# How does the energy of a chiral domain wall depend on an in-plane field?

**Question.** I have a perpendicularly magnetized Ta/CoFeB/MgO film with a small Dzyaloshinskii–Moriya (DMI) field. A straight wall separates an up domain from a down domain, and I apply a field in the film plane, along the wall normal. How does the wall energy per area depend on this field, and at which field is it largest? I would like to see every step from the energy density onward.

---

**Answer.** Let $H_x$ be the applied field along the wall normal, $H_D$ the DMI field of the wall, and $H_t=H_x+H_D$. For a wall with a fixed polar profile and a free in-plane angle,

$$
\sigma=\begin{cases}
\sigma_0-\dfrac{\pi^2\Delta\,\mu_0^2M_s^2H_t^2}{8K_D}, & |H_t|\le H_N,\\
\sigma_0+2\Delta K_D-\pi\Delta\,\mu_0M_s|H_t|, & |H_t|\ge H_N,
\end{cases}
\qquad H_N=\frac{4K_D}{\pi\mu_0M_s}.
$$

The maximum is $\sigma_0$, at $H_x=-H_D$. The symbols are defined and the result derived below.

## 1. Conventions and premises

Let $z$ be the film normal and $x$ the wall normal. The unit magnetization is

$$
\mathbf m=(\sin\theta\cos\varphi,\ \sin\theta\sin\varphi,\ \cos\theta),
$$

and it depends on $x$ alone. The wall type is labelled by $Q$:

- $Q=+1$: up on the left ($\theta=0$), down on the right ($\theta=\pi$).
- $Q=-1$: down on the left, up on the right.

The energy density is

$$
e=A|\partial_x\mathbf m|^2+K(1-m_z^2)+K_Dm_x^2
+D\left(m_z\partial_xm_x-m_x\partial_xm_z\right)-\mu_0M_sH_xm_x .
$$

Here $A>0$ is the exchange stiffness, and $K>0$ is the effective perpendicular anisotropy, which includes the local demagnetizing term of the film. The constant $K_D>0$ models the magnetostatic cost of magnetization along the wall normal. $D$ is the interfacial DMI constant, whose sign is fixed by the expression above, and $M_s$ is the saturation magnetization.

Two further premises define the wall model:

1. The polar profile $\theta(x)$ is the one that minimizes the exchange and anisotropy energies. It is held fixed when $K_D$, $D$ and $H_x$ are added.
2. The angle $\varphi$ is uniform across the wall and takes the value of lowest energy.

Section 7 releases the first premise for a Néel wall. All values of $\sigma$ are energies per area of the wall surface, which is wall length times film thickness.

## 2. The fixed profile

With $K_D=D=H_x=0$ the density is

$$
A\theta'^2+A\sin^2\theta\,\varphi'^2+K\sin^2\theta .
$$

The term in $\varphi'$ is non-negative and vanishes for uniform $\varphi$. The other two terms can be written as

$$
A\theta'^2+K\sin^2\theta=\left(\sqrt A\,\theta'-Q\sqrt K\sin\theta\right)^2+2Q\sqrt{AK}\,\sin\theta\,\theta' .
$$

The last term is a total derivative. Its integral depends on the end values of $\theta$ alone:

$$
2Q\sqrt{AK}\,\bigl[-\cos\theta\bigr]_{x=-\infty}^{x=\infty}=2Q\sqrt{AK}\cdot 2Q=4\sqrt{AK}.
$$

The square is non-negative, so the energy is at least $4\sqrt{AK}$. This bound is reached when the square vanishes:

$$
\theta'=\frac{Q\sin\theta}{\Delta},\qquad \Delta=\sqrt{\frac AK}.
$$

With the wall centre at $x=0$ the solution is $\theta=2\arctan e^{Qx/\Delta}$, which gives

$$
\sin\theta=\operatorname{sech}\frac x\Delta,\qquad \cos\theta=-Q\tanh\frac x\Delta .
$$

Hence $\sigma_0=4\sqrt{AK}=4\Delta K$. This value does not depend on $\varphi$, so the remaining terms select the angle.

## 3. The energy at a given angle

For uniform $\varphi$ the DMI density simplifies:

$$
m_z\partial_xm_x-m_x\partial_xm_z
=(\cos^2\theta+\sin^2\theta)\,\theta'\cos\varphi=\theta'\cos\varphi .
$$

Three integrals over the profile are needed:

$$
\int_{-\infty}^{\infty}\sin^2\theta\,dx=\int_{-\infty}^{\infty}\operatorname{sech}^2\frac x\Delta\,dx=2\Delta,
$$

$$
\int_{-\infty}^{\infty}\sin\theta\,dx=\int_{-\infty}^{\infty}\operatorname{sech}\frac x\Delta\,dx=\pi\Delta,
\qquad
\int_{-\infty}^{\infty}\theta'\,dx=\pi Q .
$$

The first follows from the antiderivative $\Delta\tanh(x/\Delta)$, the second from $2\Delta\arctan e^{x/\Delta}$. The third is the difference of the end values of $\theta$.

Multiplying each integral by its coefficient gives

$$
\sigma(\varphi)=\sigma_0+2\Delta K_D\cos^2\varphi-\pi\Delta\mu_0M_sH_x\cos\varphi+\pi QD\cos\varphi .
$$

The DMI term has the same angular dependence as the Zeeman term. It therefore acts on $\varphi$ as a field along the wall normal:

$$
H_D=-\frac{QD}{\mu_0M_s\Delta}.
$$

With $H_t=H_x+H_D$,

$$
\sigma(\varphi)=\sigma_0+2\Delta K_D\cos^2\varphi-\pi\Delta\mu_0M_sH_t\cos\varphi .
$$

## 4. Minimization over the angle

Put $c=\cos\varphi$, so that $-1\le c\le1$, and define

$$
h=\frac{H_t}{H_N},\qquad H_N=\frac{4K_D}{\pi\mu_0M_s}.
$$

Then $\pi\Delta\mu_0M_sH_t=4\Delta K_Dh$, and completing the square gives

$$
\sigma=\sigma_0+2\Delta K_D(c-h)^2-2\Delta K_Dh^2 .
$$

The minimum is at the allowed value of $c$ nearest to $h$.

**Case $|h|\le1$.** The value $c=h$ is allowed and the square vanishes:

$$
\cos\varphi=\frac{\pi\mu_0M_sH_t}{4K_D},\qquad
\sigma=\sigma_0-2\Delta K_Dh^2=\sigma_0-\frac{\pi^2\Delta\mu_0^2M_s^2H_t^2}{8K_D}.
$$

For $|h|<1$ the angles $\varphi$ and $-\varphi$ have equal energy. They differ in the sign of $m_y$.

**Case $|h|\ge1$.** The nearest allowed value is $c=\operatorname{sgn}h$. The wall is a Néel wall whose in-plane magnetization points along $H_t$:

$$
\sigma=\sigma_0+2\Delta K_D-4\Delta K_D|h|
=\sigma_0+2\Delta K_D-\pi\Delta\mu_0M_s|H_t| .
$$

At $|h|=1$ both expressions equal $\sigma_0-2\Delta K_D$, so the energy is continuous.

## 5. The maximum and the slope

The energy depends on $|h|$ alone, with

$$
\frac{d\sigma}{d|h|}=
\begin{cases}
-4\Delta K_D|h|, & |h|<1,\\
-4\Delta K_D, & |h|>1 .
\end{cases}
$$

This derivative is negative for every $|h|>0$ at which it is written, and $\sigma$ is continuous at $|h|=1$. The energy thus has a single maximum, at $h=0$:

$$
H_x=-H_D,\qquad \sigma_{\max}=\sigma_0 .
$$

There the applied field cancels the DMI field, $\cos\varphi=0$, and the wall is a Bloch wall.

The slope with respect to the applied field is

$$
\frac{d\sigma}{dH_x}=-\pi\Delta\mu_0M_s\cos\varphi ,
$$

with $\cos\varphi$ taken at the minimum. Both cases of Section 4 give this expression, and it is continuous at $|h|=1$. The slope at $H_x=0$ thus has the sign opposite to that of $H_D$.

## 6. The two walls of one domain

A domain bounded on both sides has one wall with $Q=+1$ and one with $Q=-1$. Take $D>0$ and write $H_1=D/(\mu_0M_s\Delta)$. The DMI fields are $-H_1$ for $Q=+1$ and $+H_1$ for $Q=-1$, so the two energy maxima lie at $H_x=+H_1$ and $H_x=-H_1$.

If $|H_x|+H_1\le H_N$, both walls are on the quadratic branch, and

$$
\sigma_{+}-\sigma_{-}=\frac{2\Delta K_D}{H_N^2}\left[(H_x+H_1)^2-(H_x-H_1)^2\right]=\frac{8\Delta K_DH_xH_1}{H_N^2}.
$$

If $H_x-H_1\ge H_N$, both walls are on the linear branch, and

$$
\sigma_{+}-\sigma_{-}=2\pi\Delta\mu_0M_sH_1=2\pi D .
$$

In this second range the difference does not depend on the field or on $K_D$.

## 7. Letting the polar angle relax

For a Néel wall with $\varphi=0$ and $H_x\ge0$, the polar angle can be relaxed in closed form. The local terms of the energy density are also kept in the domains, which may now tilt. With $K'=K+K_D$ and $\eta$ defined by $\mu_0M_sH_x=2\eta K'$,

$$
K'\sin^2\theta-\mu_0M_sH_x\sin\theta=K'(\sin\theta-\eta)^2-K'\eta^2 .
$$

For $0\le\eta<1$ the domains sit at $\theta_0=\arcsin\eta$ and $\pi-\theta_0$, both with energy density $-K'\eta^2$. The wall energy is the excess over this value. Completing the square as in Section 2 gives

$$
A\theta'^2+K'(\sin\theta-\eta)^2\ge2Q\sqrt{AK'}\,(\sin\theta-\eta)\,\theta' ,
$$

with equality for $\theta'=Q\sqrt{K'/A}\,(\sin\theta-\eta)$. This equation has a solution that joins the two domains, because $\sin\theta>\eta$ between them. The DMI integral depends on the end values alone and equals $QD(\pi-2\theta_0)$. Therefore

$$
\sigma_{\rm rel}=2\sqrt{AK'}\int_{\theta_0}^{\pi-\theta_0}(\sin\theta-\eta)\,d\theta+QD(\pi-2\theta_0),
$$

and, with $\pi-2\theta_0=2\arccos\eta$,

$$
\sigma_{\rm rel}=4\sqrt{AK'}\left[\sqrt{1-\eta^2}-\eta\arccos\eta\right]+2QD\arccos\eta .
$$

To compare, let $K_D/K$, $\mu_0M_sH_x/K$ and $D/(\Delta K)$ all be proportional to one small parameter $\epsilon$. To first order in $\epsilon$,

$$
\sigma_{\rm rel}=\sigma_0+2\Delta K_D-\pi\Delta\mu_0M_sH_x+\pi QD .
$$

This is the linear branch of Section 4 with $H_t>0$. Tilting of the domains and the change of the profile thus enter this branch at second order in $\epsilon$.

## 8. Numerical illustration

Take a model film of the Ta/CoFeB/MgO kind. All its parameters are assumed:

- $A=$ 1.5 × 10⁻¹¹ J/m
- $K=$ 2 × 10⁵ J/m³
- $M_s=$ 10⁶ A/m
- $K_D=$ 1.5 × 10⁴ J/m³
- $D=$ 8 × 10⁻⁵ J/m²

The results below are those of this model. Consider first the wall with $Q=-1$, for which $H_D>0$.

**Scales.** The profile has $\Delta=$ 8.66 nm and $\sigma_0=$ 0.006928 J/m². The two characteristic fields are

- $\mu_0H_N=4K_D/(\pi M_s)=$ 0.0191 T,
- $\mu_0H_D=D/(M_s\Delta)=$ 0.00924 T.

The DMI field is smaller than $H_N$, so at zero applied field the wall is on the quadratic branch.

**Maximum.** The energy reaches $\sigma_0$ at $\mu_0H_x=$ −0.00924 T.

**Zero applied field.** Here $h=H_D/H_N=$ 0.484, so $\varphi=\pm$61.1°, between Bloch and Néel. The energy is $\sigma=$ 0.006867 J/m².

**Applied field $\mu_0H_x=$ 0.03 T.** Now $h=$ 2.05, which exceeds 1. The wall is a Néel wall with $\varphi=0$, and the linear branch gives

$$
\sigma_-=\sigma_0+2\Delta K_D-\pi\Delta M_s(\mu_0H_x+\mu_0H_D),
$$

which is 0.006120 J/m².

**The opposite wall.** For $Q=+1$ at the same applied field, $h=$ 1.09, also above 1, and $\sigma_+=$ 0.006623 J/m². The difference $\sigma_+-\sigma_-=$ 5.03 × 10⁻⁴ J/m² equals $2\pi D$, as Section 6 requires.

The applied field $\mu_0H_x$ is varied in the plot of both fixed-profile wall energies, with $A$, $K$, $M_s$, $K_D$ and $D$ held at the values listed above. Each curve is rounded around its maximum $\sigma_0$, at −0.00924 T for $Q=-1$ and 0.00924 T for $Q=+1$, and falls linearly farther out. The two curves cross at zero field and run parallel where both walls are on the linear branch on the same side of their maxima.

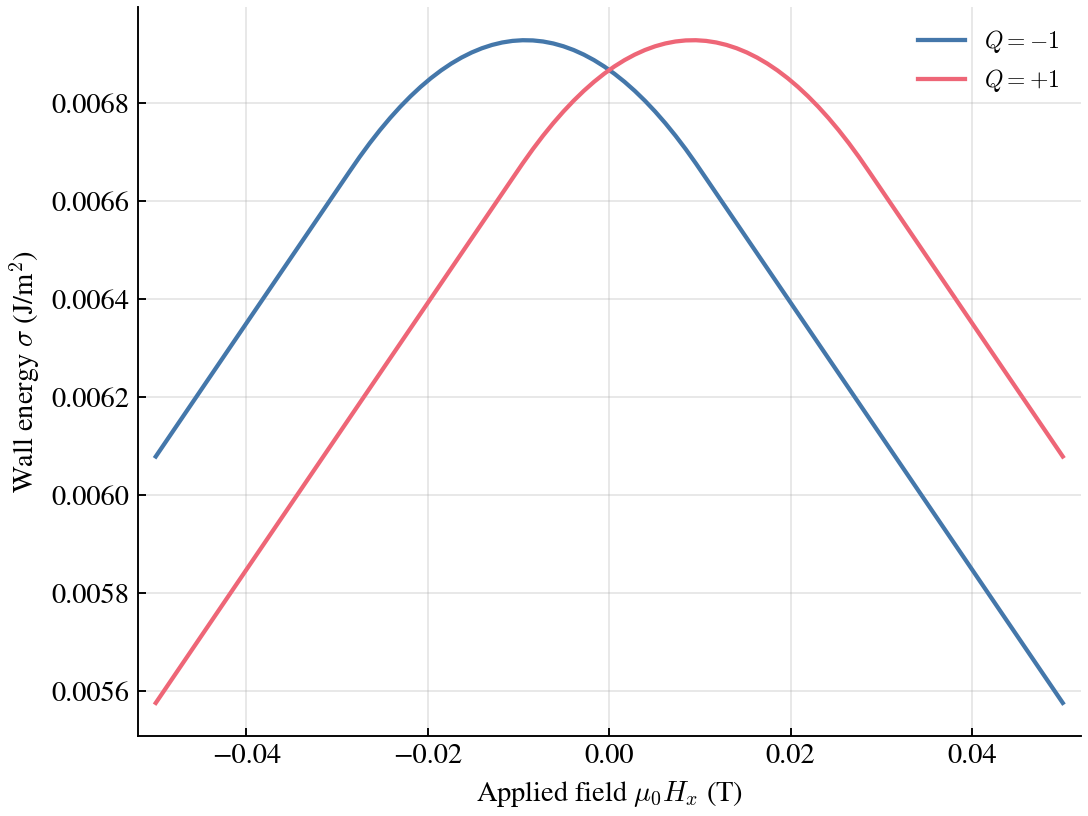

**Relaxed polar angle.** For the $Q=-1$ wall at this applied field, Section 7 gives $\sigma_{\rm rel}=$ 0.006173 J/m². It lies above the fixed-profile value by 6.6 % of the reduction $\sigma_0-\sigma_-$.